Dear colleague,

If your hydrogen atom is prepared in a circular state and you measure its orbital angular momentum along an axis tilted by an angle $\beta$ from the axis of the orbit, the probabilities of the outcomes are the squared elements of one column of a Wigner rotation matrix. Neighbouring elements of that matrix obey three-term recurrences, and the mean and variance belonging to each column have closed forms. I derive these results twice for a general angular momentum, first from the commutation relations and then from a generating polynomial. I then set out what each route assumes and apply the results to your state.

\section*{Conventions and statement}

I measure angular momentum in units of $\hbar$, so that $[J_x,J_y]=iJ_z$, with its cyclic permutations. Let $2j$ be a non-negative integer, and let $|j\,m\rangle$, with $m=-j,\dots,j$, be orthonormal eigenstates of $\mathbf J^2$ and $J_z$ with eigenvalues $j(j+1)$ and $m$. The phases are those of Condon and Shortley, in which the operators $J_\pm=J_x\pm iJ_y$ have real, non-negative matrix elements:
\begin{equation}\label{ladder}
J_\pm|j\,m\rangle=a_\pm(m)\,|j,m\pm1\rangle,\qquad a_\pm(m)=\sqrt{(j\mp m)(j\pm m+1)} .
\end{equation}
Rotations are active. A rotation through $\beta$ about the $y$ axis has the operator and the matrix
\begin{equation}\label{def}
R=e^{-i\beta J_y},\qquad d_{m'm}(\beta)=\langle j\,m'|R|j\,m\rangle .
\end{equation}
I suppress the label $j$ on $d$, and an element with an index outside the range from $-j$ to $j$ is zero. Since $a_+(m)=a_-(m+1)$, the generator $-iJ_y=(J_--J_+)/2$ has a real antisymmetric matrix. Its exponential is therefore real and orthogonal:
\begin{equation}\label{orth}
\sum_{m'}d_{m'm_1}\,d_{m'm_2}=\delta_{m_1m_2},\qquad d_{m'm}(\beta)=d_{mm'}(-\beta).
\end{equation}

I call your analysing axis $z$. The state with projection $m$ on its own axis, tilted by $\beta$ from $z$ towards $x$, is $R|j\,m\rangle$. By the Born rule a measurement of $J_z$ gives $m'$ with probability
\begin{equation}\label{prob}
P_m(m')=d_{m'm}(\beta)^2 ,
\end{equation}
and these probabilities sum to one by \eqref{orth}. A further rotation about $z$ multiplies each amplitude by a phase, so the azimuth of the tilt does not enter.

The recurrence in the original projection $m$, which links three elements of one row, is
\begin{equation}\label{recm}
2(m\cos\beta-m')\,d_{m'm}=\sin\beta\,\bigl[a_+(m)\,d_{m',m+1}+a_-(m)\,d_{m',m-1}\bigr].
\end{equation}
Its companion in the measured projection $m'$, which links three elements of one column, is
\begin{equation}\label{recmp}
2(m-m'\cos\beta)\,d_{m'm}=\sin\beta\,\bigl[a_+(m')\,d_{m'+1,m}+a_-(m')\,d_{m'-1,m}\bigr].
\end{equation}
The mean and variance of the rotated distribution are
\begin{equation}\label{mean}
\mu=\sum_{m'}m'\,d_{m'm}^2=m\cos\beta ,
\end{equation}
\begin{equation}\label{var}
\sigma^2=\sum_{m'}(m'-\mu)^2\,d_{m'm}^2=\tfrac12\bigl[j(j+1)-m^2\bigr]\sin^2\beta .
\end{equation}
Each of the two derivations below establishes all four equations.

\section*{First derivation: the commutation relations}

The first step is to find how $J_z$ transforms under the rotation. Define the operators $Z(\beta)=R^\dagger J_zR$ and $X(\beta)=R^\dagger J_xR$. Differentiating with respect to the angle brings down a commutator with $J_y$, and the relations $[J_y,J_z]=iJ_x$ and $[J_y,J_x]=-iJ_z$ give
\begin{equation}
\frac{dZ}{d\beta}=iR^\dagger[J_y,J_z]R=-X,\qquad \frac{dX}{d\beta}=iR^\dagger[J_y,J_x]R=Z .
\end{equation}
Hence $Z''=-Z$, with the initial values $Z(0)=J_z$ and $Z'(0)=-J_x$. The solution is
\begin{equation}\label{vec}
R^\dagger J_zR=J_z\cos\beta-J_x\sin\beta .
\end{equation}

Multiply this equation on the left by $R$, and write $J_x=(J_++J_-)/2$:
\begin{equation}
J_zR=R\,\bigl[J_z\cos\beta-\tfrac12(J_++J_-)\sin\beta\bigr].
\end{equation}
Now take the matrix element between $\langle j\,m'|$ and $|j\,m\rangle$. On the left side $J_z$ acts on the bra and gives $m'$. On the right side the bracket acts on the ket, where $J_z$ gives $m$ and the ladder operators shift $m$ by one unit according to \eqref{ladder}. The result is
\begin{equation}\label{dev}
(m'-m\cos\beta)\,d_{m'm}=-\tfrac12\sin\beta\,\bigl[a_+(m)\,d_{m',m+1}+a_-(m)\,d_{m',m-1}\bigr],
\end{equation}
and multiplication by $-2$ turns it into \eqref{recm}.

For the companion, replace $\beta$ by $-\beta$ in \eqref{vec}. This exchanges $R$ and $R^\dagger$, so that $RJ_zR^\dagger=J_z\cos\beta+J_x\sin\beta$. Multiplication on the right by $R$ gives
\begin{equation}\label{tilt}
RJ_z=\bigl[J_z\cos\beta+\tfrac12(J_++J_-)\sin\beta\bigr]R .
\end{equation}
Applied to $|j\,m\rangle$, this says that $R|j\,m\rangle$ has projection $m$ on the unit vector $(\sin\beta,0,\cos\beta)$, which confirms the direction of the tilt. In the matrix element of \eqref{tilt} the bracket acts on the bra, with $\langle j\,m'|J_-=a_+(m')\langle j,m'+1|$ and $\langle j\,m'|J_+=a_-(m')\langle j,m'-1|$. We obtain
\begin{equation}
m\,d_{m'm}=m'\cos\beta\;d_{m'm}+\tfrac12\sin\beta\,\bigl[a_+(m')\,d_{m'+1,m}+a_-(m')\,d_{m'-1,m}\bigr],
\end{equation}
which is \eqref{recmp}.

The moments follow from \eqref{dev} and the orthogonality of the columns. Equation \eqref{dev} states that column $m$, weighted element by element with $m'-m\cos\beta$, is a linear combination of the two neighbouring columns. Multiply it by $d_{m'm}$ and sum over $m'$. Both neighbours are orthogonal to column $m$, so the right side vanishes:
\begin{equation}
\sum_{m'}(m'-m\cos\beta)\,d_{m'm}^2=0 .
\end{equation}
Because the column has unit norm, this is \eqref{mean}.

Next square \eqref{dev} and sum over $m'$. The left side becomes the variance, since $m\cos\beta$ has just been identified as the mean. On the right the cross term vanishes, because columns $m+1$ and $m-1$ are orthogonal to each other, and each squared column sums to one. At $m=\pm j$ one neighbour is missing, but its coefficient is zero, so the same expression holds there:
\begin{equation}
\sigma^2=\tfrac14\sin^2\beta\,\bigl[a_+(m)^2+a_-(m)^2\bigr].
\end{equation}
From \eqref{ladder} we have $a_\pm(m)^2=j(j+1)-m^2\mp m$. The terms linear in $m$ cancel in the sum, which is $2[j(j+1)-m^2]$, and \eqref{var} follows.

\section*{Second derivation: a generating polynomial}

Here I construct the matrix elements as coefficients of a polynomial, obtain the recurrences by comparing coefficients, and compute the moments from a generating function of their own.

\subsection*{The polynomial}

Introduce two variables $u$ and $v$, the non-negative integers $p=j+m$ and $q=j-m$, and the monomials
\begin{equation}
f_m(u,v)=\frac{u^p\,v^q}{N_m},\qquad N_m=\sqrt{(j+m)!\,(j-m)!} .
\end{equation}
They form a basis of the homogeneous polynomials of degree $2j$. The ratio of neighbouring normalising factors is $N_{m+1}/N_m=\sqrt{(j+m+1)/(j-m)}$, and therefore
\begin{equation}\label{ratio}
(j\mp m)\,\frac{N_{m\pm1}}{N_m}=a_\pm(m)=(j\pm m+1)\,\frac{N_m}{N_{m\pm1}}
\end{equation}
whenever $m\pm1$ lies in the allowed range. The first equality gives $u\,\partial_vf_m=a_+(m)f_{m+1}$ and $v\,\partial_uf_m=a_-(m)f_{m-1}$, and at the ends of the range the corresponding derivative vanishes. Thus the differential operator
\begin{equation}
K=\tfrac12\,(v\,\partial_u-u\,\partial_v)
\end{equation}
has in the basis $f_m$ the same matrix as $(J_--J_+)/2$ has in the basis $|j\,m\rangle$. It follows that the matrix of $e^{\beta K}$ is $d(\beta)$.

To evaluate the exponential, put
\begin{equation}
c=\cos\frac\beta2,\qquad s=\sin\frac\beta2,\qquad U=cu+sv,\qquad V=cv-su .
\end{equation}
Direct differentiation gives $\partial_\beta U=V/2=KU$ and $\partial_\beta V=-U/2=KV$. By the chain rule, the polynomial $f_m(U,V)$ then satisfies $\partial_\beta f=Kf$, and at $\beta=0$ it equals $f_m(u,v)$. A linear differential equation in a finite-dimensional space has a unique solution for a given initial value, so
\begin{equation}\label{subst}
f_m(U,V)=e^{\beta K}f_m(u,v)=\sum_{m'}d_{m'm}(\beta)\,f_{m'}(u,v).
\end{equation}
A homogeneous polynomial of known degree is fixed by its values at $v=1$. Setting $u=t$ and $v=1$, so that $U=ct+s$ and $V=c-st$, we arrive at
\begin{equation}\label{gen}
F_m(t)=(ct+s)^p\,(c-st)^q=\sum_{m'}\frac{N_m}{N_{m'}}\,d_{m'm}\;t^{\,j+m'} .
\end{equation}

\subsection*{The recurrences}

Let a prime on $F_m$, $U$ or $V$ denote the derivative with respect to $t$. The operation $tF_m'-jF_m$ multiplies the coefficient of $t^{j+m'}$ by $m'$. To evaluate it on the product form, use $c^2-s^2=\cos\beta$ and $2cs=\sin\beta$ to write
\begin{equation}
\begin{aligned}
tU'-\tfrac12U&=\tfrac12(ct-s)=\tfrac12(U\cos\beta-V\sin\beta),\\
tV'-\tfrac12V&=-\tfrac12(st+c)=-\tfrac12(U\sin\beta+V\cos\beta).
\end{aligned}
\end{equation}
Since $j=(p+q)/2$, the product rule makes $tF_m'-jF_m$ the sum of $pU^{p-1}V^q$ times the first line and $qU^pV^{q-1}$ times the second. Trading a factor $V$ for a factor $U$ turns $F_m$ into $F_{m+1}$, and the opposite trade turns it into $F_{m-1}$. With $(p-q)/2=m$ we find
\begin{equation}
tF_m'-jF_m=m\cos\beta\;F_m-\tfrac12\sin\beta\,\bigl(qF_{m+1}+pF_{m-1}\bigr),
\end{equation}
where a term with $q=0$ or $p=0$ as its factor is absent. Take the coefficient of $t^{j+m'}$ from \eqref{gen} and multiply by $N_{m'}/N_m$:
\begin{equation}
(m'-m\cos\beta)\,d_{m'm}=-\tfrac12\sin\beta\,\Bigl[q\,\frac{N_{m+1}}{N_m}\,d_{m',m+1}+p\,\frac{N_{m-1}}{N_m}\,d_{m',m-1}\Bigr].
\end{equation}
The first equality in \eqref{ratio} identifies the two factors in the bracket as $a_+(m)$ and $a_-(m)$, and this proves \eqref{recm}.

The companion comes from a differential equation for a single polynomial. The product rule gives $UVF_m'=(pcV-qsU)F_m$, which on multiplying out the factors reads
\begin{equation}
\bigl[\tfrac12(1-t^2)\sin\beta+t\cos\beta\bigr]F_m'=\bigl[m+j\cos\beta-jt\sin\beta\bigr]F_m .
\end{equation}
Write $F_m=\sum_kg_kt^k$, with $g_k=0$ for $k<0$ and for $k>2j$. Equating the coefficients of $t^k$ and collecting the terms in $\sin\beta$ on one side yields
\begin{equation}
\tfrac12\sin\beta\,\bigl[(k+1)\,g_{k+1}+(2j-k+1)\,g_{k-1}\bigr]=\bigl[m-(k-j)\cos\beta\bigr]g_k .
\end{equation}
Now put $k=j+m'$, insert $g_k=N_md_{m'm}/N_{m'}$ and multiply by $N_{m'}/N_m$. By the second equality in \eqref{ratio}, the factors of $d_{m'+1,m}$ and $d_{m'-1,m}$ in the bracket become $a_+(m')$ and $a_-(m')$. This proves \eqref{recmp}.

\subsection*{The moments}

For real $\lambda$ define the moment generating function
\begin{equation}\label{phi}
\Phi(\lambda)=\sum_{m'}e^{\lambda m'}\,d_{m'm}(\beta)^2=\sum_{m'}d_{mm'}(-\beta)\,e^{\lambda m'}\,d_{m'm}(\beta),
\end{equation}
where the second form uses the transposition rule in \eqref{orth}. It is a diagonal element of a product of three matrices, and each of them represents a linear substitution of the variables.

For a $2\times2$ matrix $M$, let $T_M$ be the operator that replaces $u$ by $M_{11}u+M_{21}v$ and $v$ by $M_{12}u+M_{22}v$. Carrying out two substitutions in turn shows that $T_MT_{M'}=T_{MM'}$. By \eqref{subst}, the rotation is the substitution whose matrix has the rows $(c,-s)$ and $(s,c)$. Scaling $u$ by $e^{\lambda/2}$ and $v$ by $e^{-\lambda/2}$ multiplies $f_{m'}$ by $e^{\lambda m'}$. The product in \eqref{phi} therefore belongs to the matrix
\begin{equation}
\begin{pmatrix}c&s\\-s&c\end{pmatrix}
\begin{pmatrix}e^{\lambda/2}&0\\0&e^{-\lambda/2}\end{pmatrix}
\begin{pmatrix}c&-s\\s&c\end{pmatrix}
=\begin{pmatrix}A&B\\B&C\end{pmatrix},
\end{equation}
whose entries are
\begin{equation}
\begin{aligned}
A&=\cosh(\lambda/2)+\cos\beta\,\sinh(\lambda/2),\\
C&=\cosh(\lambda/2)-\cos\beta\,\sinh(\lambda/2),\\
B&=-\sin\beta\,\sinh(\lambda/2).
\end{aligned}
\end{equation}
The factor $N_m$ cancels in a diagonal element, so $\Phi$ is the coefficient of $u^pv^q$ in $(Au+Bv)^p(Bu+Cv)^q$. A term that takes $Bv$ from $k$ of the first $p$ factors must take $Bu$ from $k$ of the remaining $q$ factors. Counting these choices gives
\begin{equation}\label{phisum}
\Phi(\lambda)=A^pC^q\sum_{k=0}^{\min(p,q)}\binom pk\binom qk\Bigl(\frac{B^2}{AC}\Bigr)^{k}.
\end{equation}

Expanding the definition \eqref{phi} shows that $\ln\Phi=\mu\lambda+\sigma^2\lambda^2/2+O(\lambda^3)$, so we need \eqref{phisum} to second order. The three ingredients are
\begin{equation}
\begin{aligned}
\ln A&=\tfrac12\lambda\cos\beta+\tfrac18\lambda^2\sin^2\beta+O(\lambda^3),\\
\ln C&=-\tfrac12\lambda\cos\beta+\tfrac18\lambda^2\sin^2\beta+O(\lambda^3),\\
B^2/(AC)&=\tfrac14\lambda^2\sin^2\beta+O(\lambda^3).
\end{aligned}
\end{equation}
The terms with $k\ge2$ begin at order $\lambda^4$, and the term with $k=1$ carries the factor $pq$. Consequently
\begin{equation}
\ln\Phi=\frac{p-q}{2}\,\lambda\cos\beta+\Bigl(\frac{p+q}{8}+\frac{pq}{4}\Bigr)\lambda^2\sin^2\beta+O(\lambda^3).
\end{equation}
With $p-q=2m$, the linear term gives $\mu=m\cos\beta$. With $p+q=2j$ and $pq=j^2-m^2$, the quadratic term gives $\sigma^2=\frac12(j+j^2-m^2)\sin^2\beta$. These are \eqref{mean} and \eqref{var}.

\section*{What each route assumes}

Both routes start from a multiplet with the ladder elements \eqref{ladder} and from the definition \eqref{def}, and both need the Born rule \eqref{prob} to read the sums as moments of a measurement. Neither uses a Hamiltonian, a large $j$ or a small angle. The four results therefore hold for integer and half-integer $j$, for all allowed $m$ and $m'$, and for every real $\beta$. Dividing a recurrence by $\sin\beta$ adds the condition $\sin\beta\neq0$. In the undivided form, \eqref{recm} makes the matrix diagonal at $\beta=0$ and antidiagonal at $\beta=\pi$, in agreement with the vanishing of \eqref{var} at those angles.

In both routes the signs in the recurrences depend on the conventions. Multiplying each basis state by $(-1)^{j-m}$ reverses the sign of the matrices of $J_\pm$, which has the same effect on $d$ as reversing $\beta$. It multiplies $d_{m'm}$ by $(-1)^{m'-m}$ and so puts a minus sign on the right sides of \eqref{recm} and \eqref{recmp}, while the probabilities and moments stay as they are. You can identify my convention from the case $j=1/2$, for which \eqref{gen} gives $d_{1/2,-1/2}=-\sin(\beta/2)$.

The first route rests on the transformation law \eqref{vec}, which follows from the commutators. It uses no explicit element of $d$, and it draws the moments from the recurrence and the orthogonality of the columns. Since \eqref{vec} refers to no particular state, this route also gives the moments under a weaker premise than sharp $j$ and $m$. Suppose that the density operator before the tilt commutes with $J_z$ and has finite $\langle\mathbf J^2\rangle$, where angle brackets denote averages in that untilted state. A half turn about $z$ leaves the state unchanged and reverses $J_x$, so $\langle J_x\rangle$ and $\langle J_xJ_z+J_zJ_x\rangle$ vanish. A quarter turn shows that $\langle J_x^2\rangle=\langle J_y^2\rangle$, so each equals half of $\langle\mathbf J^2\rangle-\langle J_z^2\rangle$. Averaging \eqref{vec} and its square then gives
\begin{equation}\label{mix}
\begin{aligned}
\mu&=\langle J_z\rangle\cos\beta,\\
\sigma^2&=\bigl(\langle J_z^2\rangle-\langle J_z\rangle^2\bigr)\cos^2\beta+\tfrac12\bigl(\langle\mathbf J^2\rangle-\langle J_z^2\rangle\bigr)\sin^2\beta .
\end{aligned}
\end{equation}
For sharp $j$ and $m$ the first term of the variance vanishes, and \eqref{var} is seen to be the transverse fluctuation $\langle J_x^2\rangle$ projected on your axis.

The second route rests on the polynomial realisation of the multiplet. It needs $j+m$ and $j-m$ to be non-negative integers, so that $F_m$ is a polynomial and \eqref{phisum} is a finite sum, and it needs the factors $N_m$ to reproduce the ladder elements. For the moments it uses the transposition rule and the composition of substitutions. It makes no use of \eqref{vec}, and its moments are obtained without either recurrence. It treats one pair of values $j$ and $m$ at a time, and for that pair it supplies every matrix element through \eqref{gen} and every moment through \eqref{phisum}.

\section*{Your circular state}

I model the atom as a nonrelativistic, spinless electron in a Coulomb potential, so that $\mathbf J$ is the orbital angular momentum. The circular state with principal quantum number $n$ has $j=l=n-1$ and $m=l$. A rotation leaves the radial function, $n$ and $l$ unchanged. I take your detection to be a projective measurement of $J_z$, with no external field acting between preparation and detection. The Coulomb Hamiltonian commutes with $J_z$, so the distribution does not depend on the delay.

For $m=l$ we have $q=0$, and \eqref{gen} reduces to $F_l=(ct+s)^{2l}$. The binomial theorem gives
\begin{equation}\label{binom}
d_{m'l}=\binom{2l}{l+m'}^{1/2}c^{\,l+m'}s^{\,l-m'},\qquad P_l(m')=\binom{2l}{l+m'}(c^2)^{l+m'}(s^2)^{l-m'} .
\end{equation}
Thus $l+m'$ has a binomial distribution for $2l$ trials with probability $\cos^2(\beta/2)$. By \eqref{mean} and \eqref{var}, the mean and variance of $m'$ are
\begin{equation}\label{circ}
\mu_0=l\cos\beta,\qquad \sigma_0^2=\tfrac12\,l\sin^2\beta .
\end{equation}
Since \eqref{var} falls with increasing $m^2$, no other value of $m$ in the multiplet gives a smaller variance at the same tilt.

For $\sin\beta\neq0$ the recurrence \eqref{recm} generates all the other columns from \eqref{binom}, because $a_+(l)=0$ starts it and $a_-(m)$ is nonzero for $m>-l$. For $l\ge1$ the first step, with $a_-(l)=\sqrt{2l}$, is
\begin{equation}\label{next}
d_{m',l-1}=\frac{2(l\cos\beta-m')}{\sqrt{2l}\,\sin\beta}\,d_{m'l},\qquad P_{l-1}(m')=\frac{(m'-\mu_0)^2}{\sigma_0^2}\,P_l(m') .
\end{equation}
The state with the same $l$ and with $m=l-1$ therefore has zero probability at the mean of the circular distribution, whenever that mean is an allowed value of $m'$. Its own mean is $(l-1)\cos\beta$, and its variance is $\frac12(3l-1)\sin^2\beta$.

Compared with the single peak of the circular state, the distribution for $m=l-1$ has nearly the same mean but is wider and splits into two lobes. The figure shows \eqref{binom} and \eqref{next} for $l=40$ and $\beta=60^\circ$, with points at the allowed integer values of $m'$ and curves that continue the formulas between them. At $m'=\mu_0=20$, the most probable outcome for the circular state, $P_{l-1}$ vanishes.

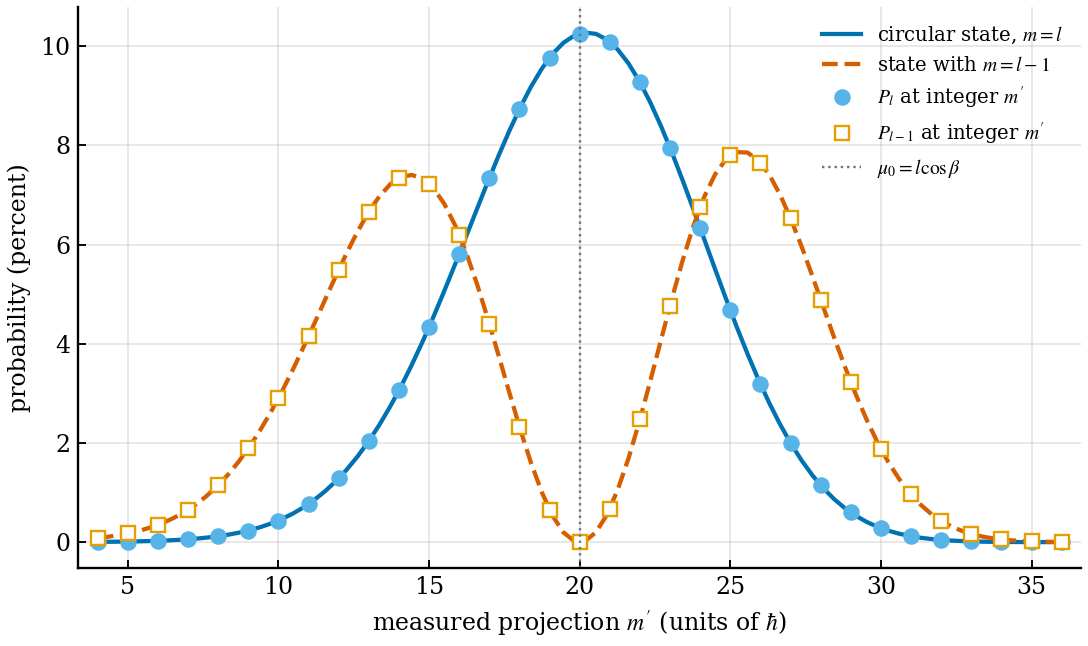

Take $n=41$, so that $l=40$, and a tilt of $60^\circ$. The circular state has mean 20.0 and variance 15.0, which is a standard deviation of 3.87 in units of $\hbar$. The state with $m=l-1$ has mean 19.5 and variance 44.6, larger by the factor $3-1/l=2.975$. Equations \eqref{binom} and \eqref{next} give these probabilities, in percent:

\begin{center}
\begin{tabular}{ccc}
$m'$ & $P_l(m')$ & $P_{l-1}(m')$\\
\hline
12 & 1.29 & 5.49\\
16 & 5.81 & 6.20\\
20 & 10.25 & 0\\
24 & 6.33 & 6.76\\
28 & 1.15 & 4.89
\end{tabular}
\end{center}

Finally, let the preparation be an incoherent mixture, with weight $1-\epsilon$ in the circular state and weight $\epsilon$ in the state with the same $l$ and $m=l-1$. Then $\langle J_z\rangle=l-\epsilon$ and $\langle J_z^2\rangle=l^2-\epsilon(2l-1)$, and \eqref{mix} becomes
\begin{equation}\label{eps}
\mu=(l-\epsilon)\cos\beta,\qquad \sigma^2=\epsilon(1-\epsilon)\cos^2\beta+\tfrac12\bigl[l+\epsilon(2l-1)\bigr]\sin^2\beta .
\end{equation}
For an assumed weight $\epsilon=0.05$ and the same $n$ and tilt, the mean of this model mixture lies 0.125 percent below that of the circular state, and its variance lies 9.95 percent above. Combining the two moments in \eqref{eps} gives
\begin{equation}
\mu^2+2l\sigma^2-l^2=\epsilon\,(2l-1)\,\bigl(l\sin^2\beta-\epsilon\cos^2\beta\bigr),
\end{equation}
which for the model mixture amounts to 7.40 percent of $l^2$. For the pure circular state the right side vanishes at every tilt, so $\mu^2+2l\sigma^2=l^2$ is a necessary condition for circularity that you can test on your measured mean and variance without knowing $\beta$.